Boron-enhanced diffusion from a converting boride layer

What I want to establish

A boride layer lies at depth h below a silicon surface and contains Q_B boron atoms per unit area when the anneal starts. It converts with time constant τ and emits θ silicon interstitials for each boron atom converted. I derive two statements about the silicon below the layer:

(A) the quasi-steady interstitial supersaturation has a plateau
S − 1 = θ Q_B (h + L) exp(−t/τ) / (τ D_I C_I*)

(B) the extra boron diffusion, accumulated until conversion is complete and the excess has gone, is
Δ(Dt) = D_B* θ Q_B (h + L) / (D_I C_I*), independent of τ.

Conventions

Depth x is measured inward from the surface at x = 0. C_I is the interstitial concentration, C_I* its equilibrium value, S = C_I/C_I* and c = C_I − C_I* the excess. D_I is the interstitial diffusivity. D_B* is the boron diffusivity at S = 1. The asterisk marks equilibrium and is not a multiplication sign.

The unconverted boron obeys dQ/dt = −Q/τ, so Q = Q_B exp(−t/τ). The emission rate per unit area is therefore

R(t) = θ Q_B exp(−t/τ)/τ, with ∫₀^∞ R dt = θ Q_B.

The layer is a thin sheet at x = h that interstitials can cross freely. The excess then obeys

∂c/∂t = D_I ∂²c/∂x² + R(t) δ(x − h), with c = 0 at t = 0.

The surface removes interstitials at a rate proportional to the excess there. I write this with a recombination length L:

L ∂c/∂x = c at x = 0.

L = 0 is a perfect sink, and a larger L is a weaker one. The silicon is a half-space with no other sink or source.

Boron moves through interstitials, so D_B = D_B* S. The extra part of its time-integrated diffusivity is

Δ(Dt) = ∫ (D_B − D_B*) dt = (D_B*/C_I*) ∫ c dt.

Both routes thus need c below the layer and its time integral.

Route 1: quasi-steady flux balance

I drop ∂c/∂t. At each instant the profile is then the steady one belonging to the present emission rate R(t), and away from the sheet ∂²c/∂x² = 0. The profile is a straight line on each side of x = h.

Below the layer, c = α + βx. The excess must stay bounded as x → ∞, so β = 0. The excess is flat there and carries no flux.

Above the layer, the surface condition L ∂c/∂x = c at x = 0 selects

c = A (x + L), 0 ≤ x ≤ h.

I find A by integrating the steady equation across the sheet:

D_I [∂c/∂x just below − ∂c/∂x just above] = −R(t).

"Below" means deeper. The slope there is zero and the slope on the shallow side is A, so A = R/D_I. All emitted interstitials go to the surface.

The excess is continuous at x = h, which fixes the plateau:

c = R(t) (h + L)/D_I for x ≥ h.

Dividing by C_I* and inserting R(t) gives

S − 1 = θ Q_B (h + L) exp(−t/τ) / (τ D_I C_I*).

This is (A). The length h + L is the distance over which the slope R/D_I builds up the excess, counted from the point where the extrapolated profile vanishes at x = −L.

For (B) I integrate over time. Since ∫₀^∞ exp(−t/τ) dt = τ,

∫₀^∞ (S − 1) dt = θ Q_B (h + L)/(D_I C_I*),

and multiplication by D_B* gives

Δ(Dt) = D_B* θ Q_B (h + L)/(D_I C_I*).

A slower conversion lowers the plateau by the factor by which it prolongs it, so τ cancels.

If the anneal stops at time t_a, and I count the extra diffusion up to then, the same integral gives the fraction 1 − exp(−t_a/τ) of this total. The independence of τ belongs to the completed process.

Route 2: image sources and the memory of one emission

Now I keep ∂c/∂t. I follow one interstitial per unit area released at x = h at time zero, and add up all releases afterwards. No steady profile is used.

Step 1: the response to one release. In an unbounded medium a unit sheet source gives, at distance a and time u,

p(a, u) = exp(−a²/(4 D_I u)) / √(4π D_I u).

To satisfy the surface condition I add an image of weight +1 at x = −h, and a continuous row of negative images at x = −h − ξ with total weight −2. With the average

⟨f(ξ)⟩ = (1/L) ∫₀^∞ exp(−ξ/L) f(ξ) dξ, for which ⟨ξ⟩ = L and ⟨ξ²⟩ = 2L²,

the response is

G(x, u) = p(x − h, u) + p(x + h, u) − 2⟨p(x + h + ξ, u)⟩.

All images lie outside the silicon, so G satisfies the diffusion equation inside it and starts as the single sheet at h.

I check the surface. The first two terms are together even in x, so their slope at x = 0 is zero. For the third, integration by parts gives

L ∂/∂x ⟨p(x + h + ξ)⟩ = ⟨p(x + h + ξ)⟩ − p(x + h).

Hence at x = 0

L ∂G/∂x = 2p(h) − 2⟨p(h + ξ)⟩ = G,

as required.

Step 2: the time integral of the response. For distances b ≥ a ≥ 0 I need

∫₀^∞ [p(a, u) − p(b, u)] du = (b − a)/(2 D_I).

To prove it, I differentiate p with respect to distance: −∂p/∂a = a p/(2 D_I u). With z = a/√(4 D_I u) the time integral becomes

∫₀^∞ a p/(2 D_I u) du = (1/(D_I √π)) ∫₀^∞ exp(−z²) dz = 1/(2 D_I)

for every a > 0. Integrating over distance from a to b gives the stated difference.

For x ≥ h I group G as

G = [p(x − h) − ⟨p(x + h + ξ)⟩] + [p(x + h) − ⟨p(x + h + ξ)⟩].

Neither bracket is negative, because p falls with distance. I may therefore exchange the time integral and the average:

∫₀^∞ G du = (2h + L)/(2 D_I) + L/(2 D_I) = (h + L)/D_I.

I call this K. It does not contain x. At every depth below the layer, one release leaves the same time-integrated excess.

Step 3: the total. The excess from all releases is

c(x, t) = ∫₀^t G(x, u) R(t − u) du.

Integrating over all t and exchanging the order, which is allowed because G and R are not negative, I get

∫₀^∞ c dt = (∫₀^∞ G du)(∫₀^∞ R dt) = θ Q_B (h + L)/D_I.

Multiplication by D_B*/C_I* gives (B). The timing of the releases enters through the total ∫R dt alone, so τ is absent. The start-up of the plateau and the late decay are both included.

Step 4: the plateau. Let E(u) = ∫_u^∞ G du′ be the part of K still to come at age u. Then E(0) = K and dE/du = −G. Integrating the expression for c by parts, with dR(t − u)/du = R(t − u)/τ, gives

c(x, t) = K R(t) − R(0) E(t) + (1/τ) ∫₀^t E(u) R(t − u) du.

The first term is the plateau. I divide by it and write T = t/τ, v = u/τ:

c/(K R) − 1 = −e^T E(τT)/K + ∫₀^T e^v E(τv)/K dv.

The ratio E/K lies between 0 and 1, and it tends to zero when D_I u/(x + L)² → ∞. At fixed T > 0 and fixed lengths, both terms on the right therefore vanish as D_I τ/(x + L)² → ∞. What remains is c = K R(t), that is

S − 1 = θ Q_B (h + L) exp(−t/τ) / (τ D_I C_I*),

which is (A) again.

Step 5: the size of the correction. At ages with D_I u ≫ (x + L)² I expand the exponentials in G. The constant terms cancel, since the weights sum to zero. The next terms give

[2⟨(x + h + ξ)²⟩ − (x − h)² − (x + h)²]/(4 D_I u) = (x + L)(h + L)/(D_I u),

so that

G ≈ (x + L)(h + L) / (2√π (D_I u)^(3/2)),
E/K ≈ (x + L)/√(π D_I u).

Inserted in the exact deviation, this yields to first order in ε

c/(K R) − 1 ≈ ε F(T), ε = (x + L)/√(π D_I τ),
F(T) = 2 ∫₀^√T exp(y²) dy − e^T/√T.

The early ages, where the expansion of G does not apply, occupy a range of v of order ε² and change the result at that order.

For large T, F approaches e^T/(2 T^(3/2)) and grows. The late excess then follows the power law of G instead of exp(−t/τ). So (A) holds at fixed T for small ε, while (B) needs no such limit.

What each route assumes

Shared premises:

• Conversion is first order with one τ, and θ is constant.
• The layer is a thin, fixed sheet that neither blocks nor absorbs interstitials.
• D_I, C_I* and L are constant in time, and D_I and C_I* are uniform in depth.
• Interstitials disappear at the surface alone. There is no recombination with vacancies, no trapping and no clustering in the silicon below.
• Boron diffuses through interstitials with D_B = D_B* S, and D_B* is constant at the depth considered.
• The boron considered lies below the layer, x ≥ h.

Route 1 adds one premise: the profile follows R(t) without delay. Both (A) and (B) rest on it there. The route gives no start-up and no late power law.

Route 2 replaces that premise by the initial condition c = 0 and by linearity, which lets me add the releases. Its result (B) requires that the time integral run until the excess has gone. Its result (A) requires ε ≪ 1 and a time t at which ε|F(t/τ)| ≪ 1.

Numbers for a model anneal

The setting is a boron implant at 500 eV with a dose of 10¹⁵ cm⁻², annealed at 1050 °C. The following parameters are assumed for a model of this setting, so the results are the model's:

• fraction of the dose in the layer: 0.5, hence Q_B = 5.00 × 10¹⁴ cm⁻²
• θ = 0.1
• h = 3 nm and L = 5 nm
• D_I = 10⁻⁵ cm²/s and C_I* = 2 × 10¹¹ cm⁻³
• D_B* = 5 × 10⁻¹⁴ cm²/s
• τ = 5 s
• hold time t_a = 10 s
• depth for the plateau check: x = 50 nm

The combination θ Q_B (h + L)/(D_I C_I*) is a time, here 20 s. It is the length of an equilibrium anneal that would supply the same Δ(Dt). The plateau formula extrapolated to t = 0 gives S − 1 = 4, and the completed conversion gives

Δ(Dt) = 100 nm².

A buried boron marker lying wholly in the plateau gains a variance of 2Δ(Dt) from this, or a root-mean-square spread of 14.1 nm on its own.

To display the role of τ, I repeat the calculation with two other assumed time constants. The third column is the quasi-steady value at the end of the hold.

τ (s) | S − 1 at t = 0 | Δ(Dt) after hold (nm²) | Δ(Dt) complete (nm²)
2 | 10 | 99.3 | 100
5 | 4 | 86.5 | 100
20 | 1 | 39.3 | 100

The last column does not change. The column before it does, because a slow layer has not finished converting when the hold ends. For τ = 5 s, the extra part after the hold is larger than the equilibrium part D_B* t_a = 50 nm².

The plot below shows the quasi-steady Δ(Dt) accumulated up to time t for the three time constants, with all other parameters as listed above. The curves are well separated at the hold time of 10 s, but all approach the same total of 100 nm². A larger τ delays the extra diffusion without changing its final amount.

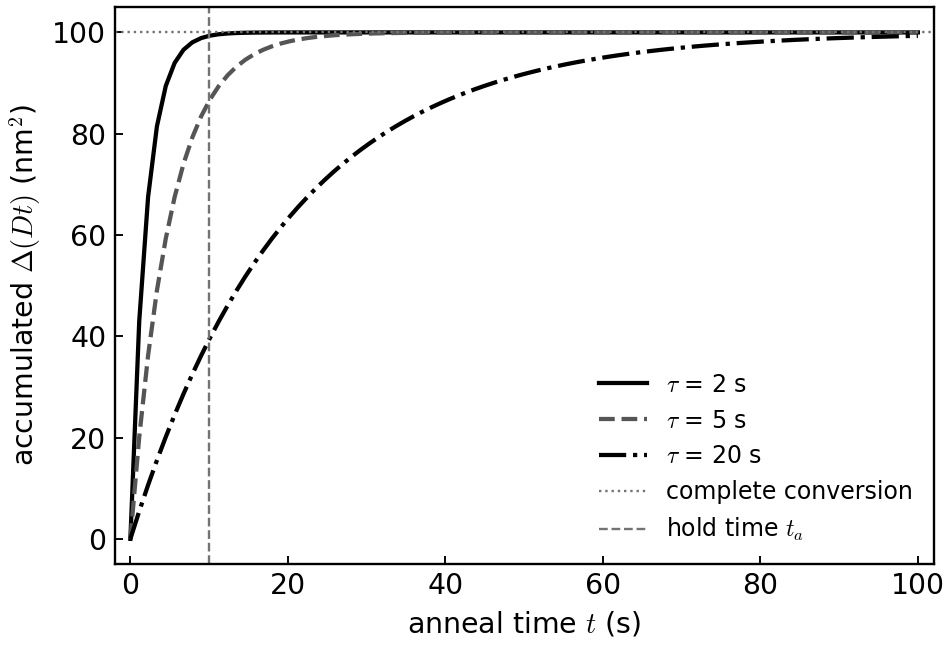

At the chosen depth and τ = 5 s, ε = 4.39 × 10⁻⁴. At t = τ the first-order correction to the plateau is ε F(1) = 9.08 × 10⁻⁵. It reaches 1 at t = 12.0 τ, where the exponential formula has fallen to S − 1 = 2.46 × 10⁻⁵. In this model the power-law tail therefore takes over when the supersaturation is already below one thousandth.